# Jump lengths from the dephasing rate: a four-site ring

A ring of four adsorption sites gives two dephasing rates, one at $Qa=\pi/2$ and one at $Qa=\pi$, where $Q$ is the wave-vector transfer and $a$ the site spacing. If an adatom jumps by one or by two sites, these two rates fix both jump rates. The ring is solved below in closed form, evaluated with numbers, and compared with the formula for an unbounded row of sites.

## Premises and conventions

The system is a model adatom on the (100) face of a copper-like wiring metal. Its sites form a square net with spacing $a$. Motion is first followed along one row of the net, at positions $x=ma$ with integer $m$; the last derivation returns to the full net.

- $G_n$ is the total rate of jumps by $n\ge 1$ sites, both directions together. Each direction has the rate $G_n/2$.
- The rates are the same at every site and do not depend on time or on earlier jumps.
- Jumps are instantaneous, and motion within a site is left out.
- The layer is dilute: adatoms have independent starting positions and move independently of one another.
- $Q$ is the wave-vector transfer along the row.

The intermediate scattering function of one adatom is

$$I(Q,t)=\left\langle e^{iQ[x(t)-x(0)]}\right\rangle ,\qquad I(Q,0)=1 .$$

The rate $\alpha(Q)$ at which it decays is the dephasing rate. The general statement to be compared with the ring is

$$\alpha(Q)=2\sum_{n\ge1}G_n\sin^2\!\frac{nQa}{2}=\sum_{n\ge1}G_n\,[1-\cos(nQa)] .$$

## Why four sites

On a ring of $N$ sites the phase factor $e^{iQma}$ must return to its value after $N$ steps. This gives $Q_k=2\pi k/(Na)$ with $k=0,\dots,N-1$. The values $k$ and $N-k$ describe opposite wave vectors, which have equal rates because both jump directions are equally likely.

Two sites therefore give one rate at non-zero $Q$, $2G_1$. Three sites also give one, $\tfrac32(G_1+G_2)$. One rate cannot fix two unknowns. Four sites give two rates, at $Qa=\pi/2$ and $Qa=\pi$, so four is the smallest ring that can separate $G_1$ from $G_2$.

## The model and its solution

Number the sites 0, 1, 2, 3 around the ring. A one-site jump reaches either neighbour at rate $G_1/2$. A two-site jump to the right and one to the left end on the same opposite site, so that site is reached at rate $G_2/2+G_2/2=G_2$. The occupation probabilities obey $\dot P=WP$ with

$$W=\begin{pmatrix}
-(G_1+G_2)&G_1/2&G_2&G_1/2\\
G_1/2&-(G_1+G_2)&G_1/2&G_2\\
G_2&G_1/2&-(G_1+G_2)&G_1/2\\
G_1/2&G_2&G_1/2&-(G_1+G_2)
\end{pmatrix}.$$

Each column sums to zero, so probability is conserved.

The vectors $u_k(m)=e^{i\pi km/2}$ are eigenvectors. Applying $W$ gives

$$Wu_k=-\alpha_k u_k,\qquad \alpha_k=G_1\left[1-\cos\frac{\pi k}{2}\right]+G_2\,[1-\cos(\pi k)] .$$

The four rates are

$$\alpha_0=0,\qquad \alpha_1=\alpha_3=G_1+2G_2,\qquad \alpha_2=2G_1 .$$

The scattering function is $I(Q_k,t)=\sum_m u_k(m)P_m(t)$ for an adatom that starts on site 0. Since $W$ is symmetric,

$$\dot I=\sum_m u_k(m)(WP)_m=\sum_m (Wu_k)_mP_m=-\alpha_k I ,$$

and hence $I(Q_k,t)=e^{-\alpha_k t}$ for $t\ge0$.

The two rates can be read jump by jump:

- At $Qa=\pi$ the phase factor is $+1$ on even sites and $-1$ on odd sites. A one-site jump reverses it and contributes $2G_1$. A two-site jump leaves it unchanged and contributes nothing.
- At $Qa=\pi/2$ a one-site jump multiplies the phase factor by $i$ or $-i$. The two directions average to zero, which contributes $G_1$. A two-site jump reverses the sign and contributes $2G_2$.

The occupations follow from the same eigenvectors:

$$P_0=\tfrac14\left(1+2e^{-\alpha_1t}+e^{-\alpha_2t}\right),\quad
P_2=\tfrac14\left(1-2e^{-\alpha_1t}+e^{-\alpha_2t}\right),\quad
P_1=P_3=\tfrac14\left(1-e^{-\alpha_2t}\right).$$

### Many adatoms

For several adatoms, coherent scattering also contains pair terms $\langle e^{iQ[x_j(t)-x_l(0)]}\rangle$ with $j\ne l$. Independent motion from independent starting positions splits each into a product of two averages. For uniformly distributed adatoms, one factor is $\tfrac14\sum_m e^{-iQ_kma}=0$ for $k\ne0$. The pair terms vanish, and the normalised function of the layer equals that of one adatom.

## From rates to the jump spectrum

Solving the two equations for the jump rates gives

$$G_1=\frac{\alpha_2}{2},\qquad G_2=\frac{2\alpha_1-\alpha_2}{4},\qquad \frac{G_2}{G_1}=\frac{\alpha_1}{\alpha_2}-\frac12 .$$

One-site jumps alone give $\alpha_2=2\alpha_1$. Two-site jumps raise $\alpha_1$ and leave $\alpha_2$ as it was.

On the unbounded row, independent jumps give a mean square displacement $\langle[x(t)-x(0)]^2\rangle=a^2t\sum_n n^2G_n$. With the convention $\langle[x(t)-x(0)]^2\rangle=2Dt$, the diffusion coefficient for two jump lengths is

$$D=\frac{a^2}{2}(G_1+4G_2)=a^2\left(\alpha_1-\frac{\alpha_2}{4}\right).$$

## Numbers

Take two made-up readings: $\alpha_1=$ 14 ns$^{-1}$ at $Qa=\pi/2$ and $\alpha_2=$ 20 ns$^{-1}$ at $Qa=\pi$. The site spacing is an assumed parameter, $a=$ 0.25 nm. All results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| One-site rate | $G_1=\alpha_2/2$ | 10 ns$^{-1}$ |
| Two-site rate | $G_2=(2\alpha_1-\alpha_2)/4$ | 2 ns$^{-1}$ |
| Share of two-site jumps among all jumps | $G_2/(G_1+G_2)$ | 0.167 |
| Share of two-site jumps in $D$ | $4G_2/(G_1+4G_2)$ | 0.444 |
| Diffusion coefficient | $a^2(\alpha_1-\alpha_2/4)$ | 0.562 nm$^2$/ns |

The share in $D$ exceeds the share in the number of jumps because a jump enters $D$ with the square of its length.

After $t=$ 0.05 ns the adatom is on its starting site with probability 0.590, on each neighbour with probability 0.158, and on the opposite site with probability 0.0937. The scattering function has fallen to 0.497 at $Qa=\pi/2$ and to 0.368 at $Qa=\pi$.

**Error of the spectrum.** Let both readings have independent errors with standard deviation $s$. The formulas are linear in the readings, so

$$\sigma(G_1)=\frac{s}{2},\qquad \sigma(G_2)=\frac{\sqrt5}{4}\,s .$$

For a chosen $s=$ 0.4 ns$^{-1}$ these are 0.200 ns$^{-1}$ and 0.224 ns$^{-1}$.

## Comparison with the general statement

### The unbounded row

Let $\sum_nG_n$ be finite. The master equation on the row is

$$\dot P_m=\sum_{n\ge1}\frac{G_n}{2}\left(P_{m+n}+P_{m-n}-2P_m\right).$$

Start the adatom at $m=0$, multiply by $e^{iQma}$ and sum over $m$. Shifting the summation index gives

$$\dot I=\sum_{n\ge1}\frac{G_n}{2}\left(e^{-inQa}+e^{inQa}-2\right)I=-\alpha(Q)\,I ,$$

which is the general statement, with $I=e^{-\alpha(Q)t}$.

Setting $Qa=\pi/2$ and $Qa=\pi$ with two jump lengths returns $G_1+2G_2$ and $2G_1$, the ring's own rates. The agreement has a simple origin. A path on the row can be wound onto the ring by counting sites modulo four, which turns the row's jump rates into those in $W$. At the ring's wave vectors $e^{4iQa}=1$, so winding does not change the phase factor.

### Inversion with all wave vectors

On the row $Q$ is continuous, and $\alpha(Q)$ is a cosine series in which $\cos(nQa)$ has the coefficient $-G_n$ for $n\ge1$. Orthogonality of the cosines gives, for every $n\ge1$,

$$G_n=-\frac{a}{\pi}\int_{-\pi/a}^{\pi/a}\alpha(Q)\cos(nQa)\,dQ .$$

The ring replaces this integral by a sum over four wave vectors. The rate from site 0 to site $m\ne0$ is

$$w_m=-\frac14\sum_{k=0}^{3}\alpha_k\cos\frac{\pi km}{2} .$$

It yields $w_1=\alpha_2/4=G_1/2$ and $w_2=(2\alpha_1-\alpha_2)/4=G_2$, in agreement with the entries of $W$.

### Small wave vectors

If $\sum_n n^2G_n$ is finite, the limit of small $Q$ is

$$\alpha(Q)\to DQ^2,\qquad D=\frac{a^2}{2}\sum_{n\ge1}n^2G_n .$$

Since $\sin^2y\le y^2$, the inequality $\alpha(Q)\le DQ^2$ holds at every $Q$. Reading $\alpha/Q^2$ at a finite $Q$ as the diffusion coefficient therefore cannot overestimate $D$.

The four-site ring has no small non-zero $Q$. Longer rings with the same $G_1$ and $G_2$ approach the limit, as their smallest wave vector $Q=2\pi/(Na)$ shows:

| Sites $N$ | $Qa$ | $\alpha$ in ns$^{-1}$ | $\alpha/(DQ^2)$ |
|---|---|---|---|
| 4 | $\pi/2$ | 14 | 0.630 |
| 8 | $\pi/4$ | 4.93 | 0.888 |
| 16 | $\pi/8$ | 1.35 | 0.971 |

The inequality $1-\cos y\ge y^2/2-y^4/24$ bounds the shortfall, provided $\sum_n n^4G_n$ is finite:

$$1-\frac{\alpha(Q)}{DQ^2}\le\frac{(Qa)^2}{12}\,\frac{\sum_n n^4G_n}{\sum_n n^2G_n} .$$

For the rates found above, a shortfall of at most 5 percent is guaranteed for $0<Qa\le$ 0.507. Long jumps lower this limit because they enter the numerator with $n^4$.

## What two readings cannot separate

Now allow every jump length. At the ring's wave vectors the general formula gives

$$\alpha_2=2\sum_{n\ \mathrm{odd}}G_n,\qquad
\alpha_1=\sum_{n\ \mathrm{odd}}G_n+2\,(G_2+G_6+G_{10}+\dots).$$

Jumps by 4, 8, … sites drop out, since they return to the same ring site. What the inversion calls $G_1$ is then the sum of all odd rates, and what it calls $G_2$ is $G_2+G_6+\dots$. Identifying them with single jump lengths rests on the premise that jumps longer than two sites are absent.

The two equations also give a test of the whole model. Because rates are non-negative, $2\alpha_1\ge\alpha_2$ for any jump spectrum. Error-free readings that violate this inequality contradict at least one of the premises.

A third reading can detect three-site jumps. Let $g$ be their rate, let longer jumps be absent, and let $\hat G_1=\alpha_2/2$ be the sum of the one-site and three-site rates. At $Qa=\pi/3$,

$$\alpha=\frac{\hat G_1+3G_2}{2}+\frac{3g}{2},\qquad
g=\frac{2\alpha-\hat G_1-3G_2}{3}.$$

With the two readings above and $g=0$, the third rate is 8 ns$^{-1}$. For an assumed $g=$ 1 ns$^{-1}$ it is 9.50 ns$^{-1}$, although the first two readings are unchanged. The diffusion coefficient rises by $4a^2g$, from 0.562 to 0.812 nm$^2$/ns.

The dephasing rate without three-site jumps is compared here with the rate for $g=$ 1 ns$^{-1}$, with $\hat G_1=$ 10 ns$^{-1}$ and $G_2=$ 2 ns$^{-1}$ held fixed. Both curves pass through the two readings, so these cannot tell them apart. Three-site jumps raise the rate between $Qa=0$ and $\pi/2$, where the third reading at $Qa=\pi/3$ lies, and lower it between $\pi/2$ and $\pi$.

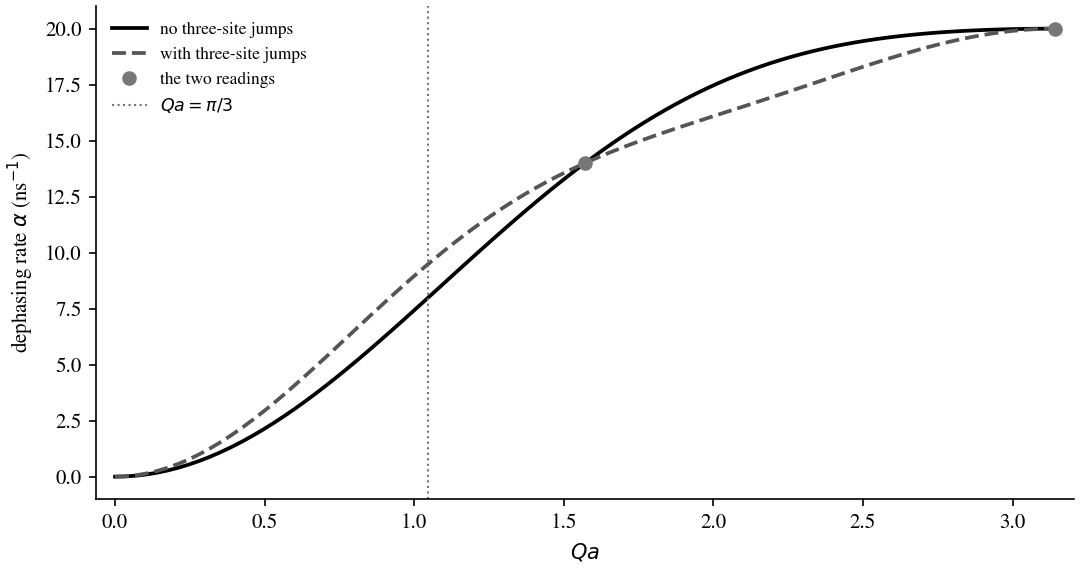

## Dephasing rate and energy width

Both jump directions are equally likely, so $I(Q,-t)=I(Q,t)$ in the stationary state. The spectrum is

$$S(Q,\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-i\omega t}e^{-\alpha|t|}\,dt=\frac{1}{\pi}\,\frac{\alpha}{\alpha^2+\omega^2} .$$

This is a Lorentzian with half width $\alpha$ in $\omega$ and full width $2\hbar\alpha$ in energy transfer. The two readings correspond to full widths of 0.0184 meV at $Qa=\pi/2$ and 0.0263 meV at $Qa=\pi$. A full energy width must be divided by $2\hbar$ before it enters the formulas for $G_1$ and $G_2$.

## From one row back to the square net

On the square net, a jump by $(p,q)$ sites has the displacement $\mathbf R=(pa,qa)$ and contributes its rate times $1-\cos(\mathbf Q\cdot\mathbf R)$. Take equal rates for opposite jumps. With $\mathbf Q$ along the first axis the cosine becomes $\cos(pQa)$. The one-dimensional formula therefore holds with $G_n$ as the total rate of all jumps with $|p|=n$, whatever their $q$.

Let each of the four nearest sites be reached at rate $\Gamma$ and each of the four diagonal sites at rate $\Gamma_d$.

| Direction of $\mathbf Q$ | Spacing of projected sites | $G_1$ | $G_2$ |
|---|---|---|---|
| Net axis | $a$ | $2\Gamma+4\Gamma_d$ | 0 |
| Net diagonal | $a/\sqrt2$ | $4\Gamma$ | $2\Gamma_d$ |

Along the axis, two of the four nearest jumps and all four diagonal jumps have the same projected length and merge into $G_1$. Along the diagonal the two kinds separate: nearest jumps appear as one-site jumps, and two of the four diagonal jumps appear as two-site jumps. The other two are perpendicular to $\mathbf Q$ and cause no dephasing.

The four-site inversion applies to each direction, with the projected spacing in place of $a$. A non-zero $G_2$ along the diagonal can thus come from diagonal jumps to adjacent sites of the net. The jump spectrum from one direction is a spectrum of projected lengths, and in this two-rate model the diagonal direction separates $\Gamma$ from $\Gamma_d$.